# Distinguishing dipole strength from dipole position in the Keesom interaction

For two freely rotating dipoles held at a fixed distance, the average interaction energy $E$ is twice the interaction free energy $F$ in the high-temperature limit. At finite temperature the ratio $E/F$ falls below 2. A given shortfall, $\delta = 2 - E/F$, may mean that the dipoles are strong, or that they sit away from the centres of rotation. The example compares these explanations for classical, rigid point dipoles in vacuum, with rough dimensions for a small alcohol molecule.

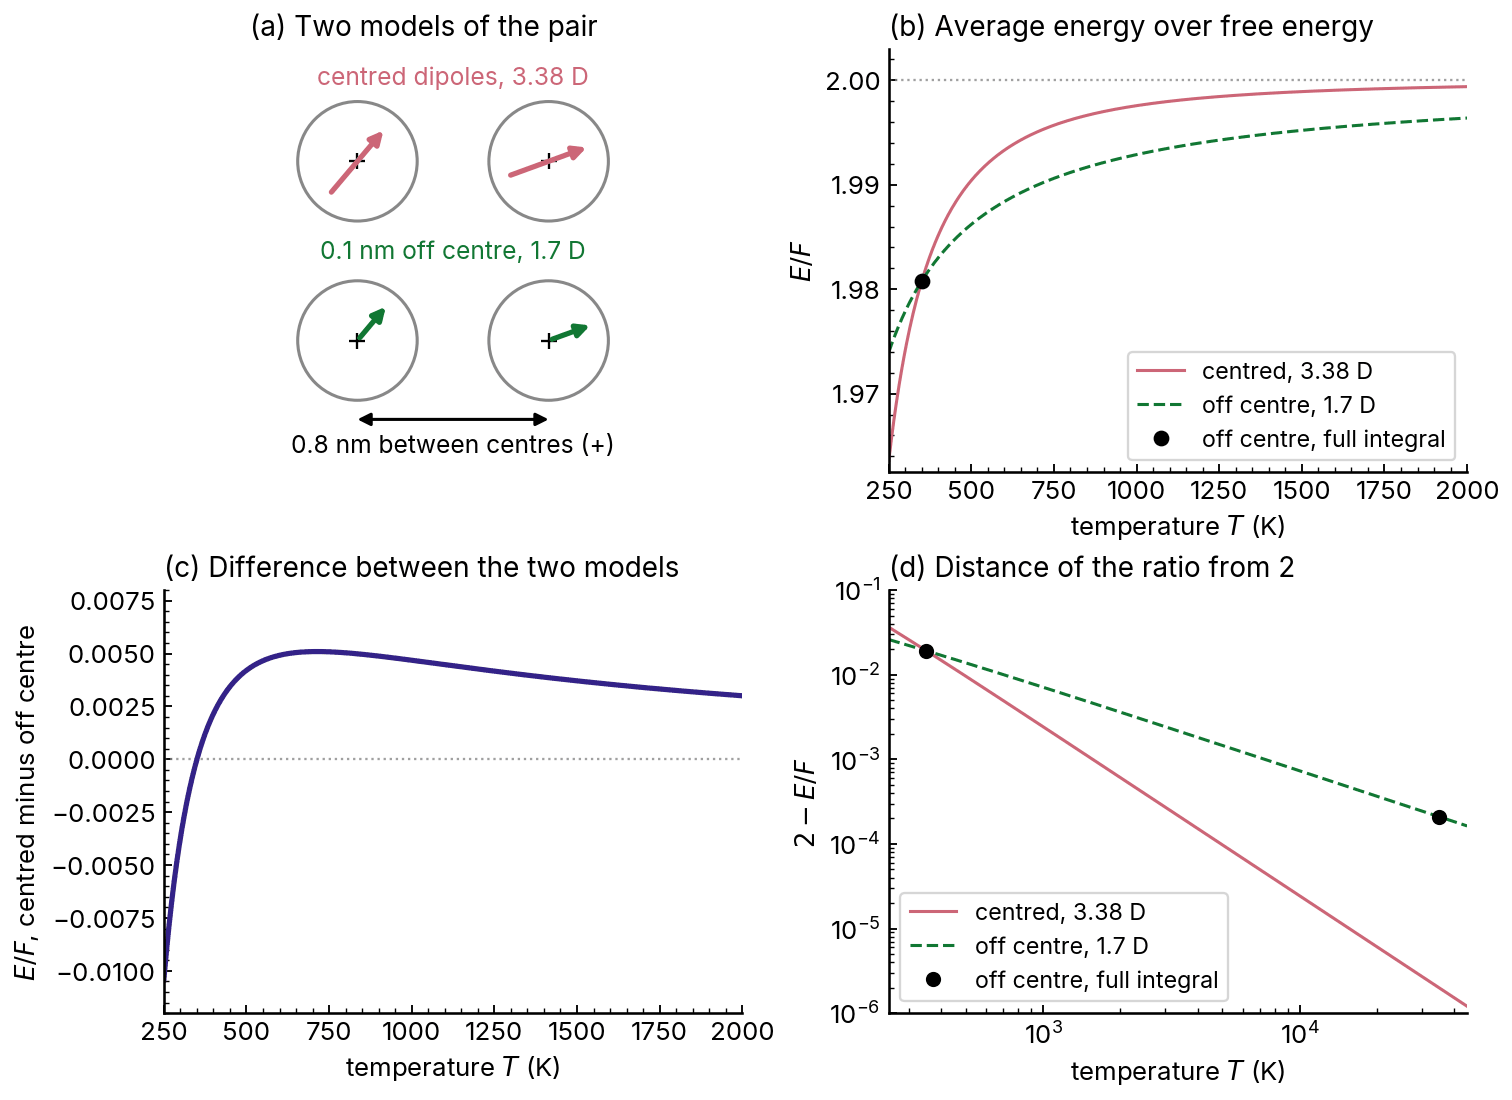

**The ambiguity.** At the black point in panel (b), both models give the same ratio. A calculation at that temperature alone, reporting only $E/F$, cannot choose between them. The slopes of the two curves there already differ, so a second temperature can.

**The signature.** In panel (d), the number of decades each line drops between $10^3$ and $10^4$ K gives the power of $1/T$ in its shortfall. The powers differ because of a symmetry. Reversing one centred dipole reverses the sign of the interaction energy $U$, so the orientational average of $U^3$ vanishes and with it the first possible correction to the ratio. Off centre, reversal also moves the dipole. The cancellation is lost, and the lower-order correction survives.

**Choosing the second temperature.** Let the models agree at $T_0$, with common shortfall $\delta_0$. Keeping only the leading power for each, the centred ratio exceeds the off-centre ratio by

$$
\Delta(T) \approx \delta_0\left[\frac{T_0}{T}-\left(\frac{T_0}{T}\right)^2\right].
$$

Above $T_0$ this is largest at $T=2T_0$, where it equals $\delta_0/4$. Panel (c) tests the estimate: compare the temperature of the crest with that of the zero crossing. With $\delta_0\approx0.019$ from panel (b), the predicted height is 0.0048, slightly below the crest as drawn; the neglected higher powers account for the difference.

Heating further makes the two shortfalls more unequal in proportion, but brings both ratios closer to 2. The best temperature therefore depends on the error. A fixed absolute error in $E/F$ favours the crest over hotter points; a fixed relative error in $\delta$ favours higher temperatures. Cooling to 250 K gives a difference of the opposite sign and about twice the crest's size, though higher-order terms then matter more.

**A calculation plan.**

1. Hold the molecular centres 0.8 nm apart and sample all orientations, using the same dipolar interaction at every temperature.
2. Obtain $E$ as the Boltzmann average of $U$, and $F$ by integrating the average of $U$ while the coupling is switched on from zero to full strength.
3. Evaluate $E/F$ at 250 K, at the crossing and at the crest. An uncertainty of 0.001 in the ratio makes the separation at the crest about five times the uncertainty.
4. Repeat at several higher temperatures and fit the power of $1/T$ in $\delta$. This tests the symmetry without assuming the particular moments or offset drawn here. The tens of thousands of kelvin in panel (d) serve only as a mathematical check of the limit.

**An independent check.** If the absolute free energy is available, one temperature is enough. At leading order $|F|$ grows as the fourth power of the dipole moment when both dipoles are equal. Relative to centred 1.7 D dipoles, the stronger pair has $|F|$ larger by $(3.38/1.7)^4\approx15.6$, whereas the displacement raises it by a factor of only about 1.19 at 350 K. The two models that share a point in panel (b) thus differ in $|F|$ by a factor of about 13.

A laboratory test on a vapour would first have to separate the dipolar part from induction and dispersion. These also contribute to the pair's $E$ and $F$, but do not follow the factor of 2.